Backward propagation of variance with correlated parameters

Problem

Two observables e₁, e₂ have known variances v₁ > 0 and v₂, from which the variances σ₁², σ₂² of two parameters p₁, p₂ are to be extracted. Deviations propagate to first order,

δeᵢ = Sᵢ₁δp₁ + Sᵢ₂δp₂,

with all sensitivities Sᵢⱼ nonzero. Define a = S₂₁/S₁₁, b = S₂₂/S₁₂, A = a², B = b² and Q = v₂/v₁, and suppose A ≠ B.

(a) Derive the condition for nonnegative extracted variances and show where independence of the parameters enters.
(b) Find the extraction error when the parameters have a correlation coefficient ρ.
(c) For a > b > 0 and |ρ| < 1, find the range of Q.
(d) Evaluate the corrections for series resistance and mobility extracted from currents at two gate voltages.

Solution

(a) Where independence enters

Put x = |S₁₁|σ₁, y = |S₁₂|σ₂ and r = ρ sgn(S₁₁S₁₂). Taking the variance of each δeᵢ gives

v₁ = x² + y² + 2rxy,
v₂ = Ax² + By² + 2ab rxy.   (1)

Independence enters here: it sets r = 0 and removes the cross terms. Zero correlation is sufficient for this step.

Call the variances extracted under this assumption w₁, w₂, and write X = S₁₁²w₁, Y = S₁₂²w₂. They satisfy v₁ = X + Y and v₂ = AX + BY, so

X = v₁(Q − B)/(A − B),
Y = v₁(A − Q)/(A − B).   (2)

The fractions X/v₁ and Y/v₁ add to 1, so both are nonnegative when, and only when, the first lies in [0, 1]. Hence nonnegative extracted variances exist if and only if Q lies between A and B inclusive.

(b) The correction

Keep the cross terms. From (1),

v₂ − Bv₁ = (A − B)x² + 2b(a − b)rxy,
Av₁ − v₂ = (A − B)y² + 2a(a − b)rxy.

Division by A − B = (a − b)(a + b) gives

X = x² + 2rxy b/(a + b),
Y = y² + 2rxy a/(a + b).   (3)

For σ₁, σ₂ > 0 the relative errors εⱼ = wⱼ/σⱼ² − 1 are therefore

ε₁ = 2r(y/x) b/(a + b),
ε₂ = 2r(x/y) a/(a + b).   (4)

Within linear propagation these contain no higher powers of ρ. The feasibility test fails when either error falls below −1.

(c) The range of Q

For r > 0, equation (1) makes Q a weighted mean of A, B and ab, with weights x², y² and 2rxy. Since B < ab < A, the test is passed, although (4) shows that both variances are overestimated.

For r < 0, put t = y/x. By (1), Q takes the value q when

(B − q)t² + 2r(ab − q)t + (A − q) = 0.

A real t requires (A − q)(B − q) − r²(ab − q)² ≤ 0. The edges q₋, q₊ of the range thus solve

(1 − r²)q² − (A + B − 2r²ab)q + (1 − r²)AB = 0.   (5)

The left side opens upward and is negative at q = A and q = B, so q₋ < B and q₊ > A. At each edge the double root t = −r(ab − q)/(B − q) is positive, so both edges are attained.

Setting q = A + η gives η(A − B) = r²A(a − b)² to lowest order. The same step at B completes the pair:

q₊ = A[1 + r²(a − b)/(a + b)] + O(r⁴),
q₋ = B[1 − r²(a − b)/(a + b)] + O(r⁴).   (6)

The range widens at second order in ρ, whereas the extracted variances err at first order.

(d) Model nanosheet transistor

In the limit of small drain voltage V_D, treat the channel as a resistor Rᵢ in series with Rₛ. At gate voltage Vᵢ,

Iᵢ = V_D/(Rₛ + Rᵢ),   Rᵢ = L/[μCW(Vᵢ − V_T)].

Take Rₛ and the mobility μ to be independent of gate voltage, and hold the other device parameters fixed. Let eᵢ, p₁ and p₂ be the natural logarithms of Iᵢ, Rₛ and μ, each divided by its nominal value. Differentiation gives

Sᵢ₁ = −Rₛ/(Rₛ + Rᵢ),   Sᵢ₂ = Rᵢ/(Rₛ + Rᵢ).

Thus r = −ρ, a/b = R₁/R₂ and y/x = R₁σ₂/(Rₛσ₁), and (4) becomes

ε₁ = −2ρ(σ₂/σ₁) R₁R₂/[Rₛ(R₁ + R₂)],
ε₂ = −2ρ(σ₁/σ₂) Rₛ/(R₁ + R₂).   (7)

The assumed model parameters are gate length L = 20 nm, effective width W = 100 nm, gate capacitance per area C = 0.03 F/m², threshold V_T = 0.25 V, μ = 100 cm²/(V s), Rₛ = 1000 Ω, σ₁ = 0.04 and σ₂ = 0.05.

At V₁ = 0.45 V and V₂ = 0.75 V, the channel resistances are R₁ = 3333 Ω and R₂ = 1333 Ω. Then a > b > 0, with A = 3.45 and B = 0.552, and

ε₁ = −2.38ρ,   ε₂ = −0.343ρ.

For assumed correlations, (1) and (7) give:

ρ = −0.3: Q = 0.790, ε₁ = 71.4 %, ε₂ = 10.3 %, test passed.
ρ = 0: Q = 0.710, ε₁ = ε₂ = 0, test passed.
ρ = 0.3: Q = 0.604, ε₁ = -71.4 %, ε₂ = -10.3 %, test passed.
ρ = 0.6: Q = 0.459, ε₁ = -142.9 %, ε₂ = -20.6 %, test failed.

The extracted resistance variance turns negative above ρ = 0.420, where Q drops below B.

How wrong can the extracted variances be while the test is still passed? The plot shows ε₁ and ε₂ from (7) against ρ for the model transistor, with σ₁ = 0.04 and σ₂ = 0.05 held fixed. Both errors grow linearly from ρ = 0, but the test fails only beyond ρ = 0.420, where the extracted resistance variance has fallen to zero; for negative ρ both variances are overestimated and the test gives no warning.

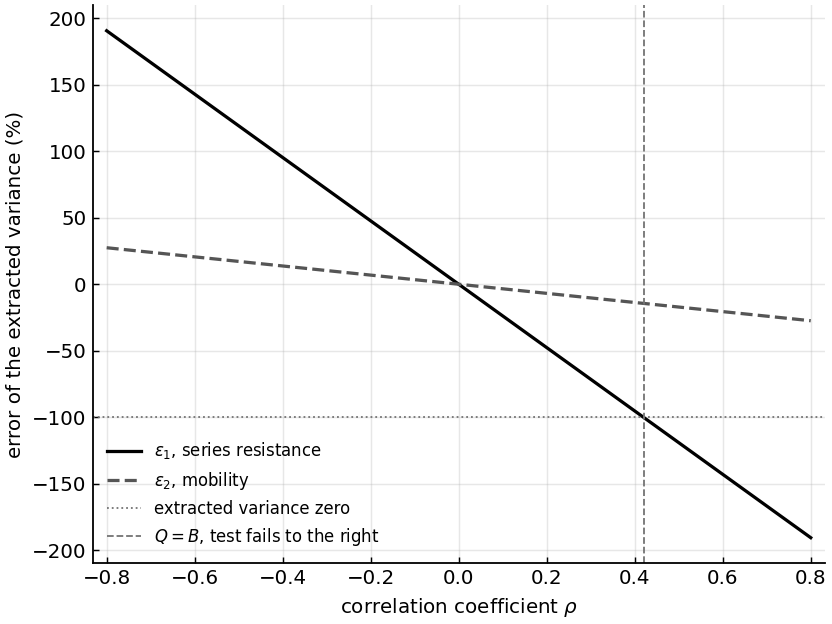

At ρ = 0.3, equation (5) gives q₋ = 0.530 and q₊ = 3.59. The edges move outward by 4.0 % and 4.2 %, against 3.9 % each from (6). The same correlation lowers the model's extracted resistance variance by 71.4 % while the test is passed. Feasibility therefore establishes neither independence nor the correctness of the extracted variances.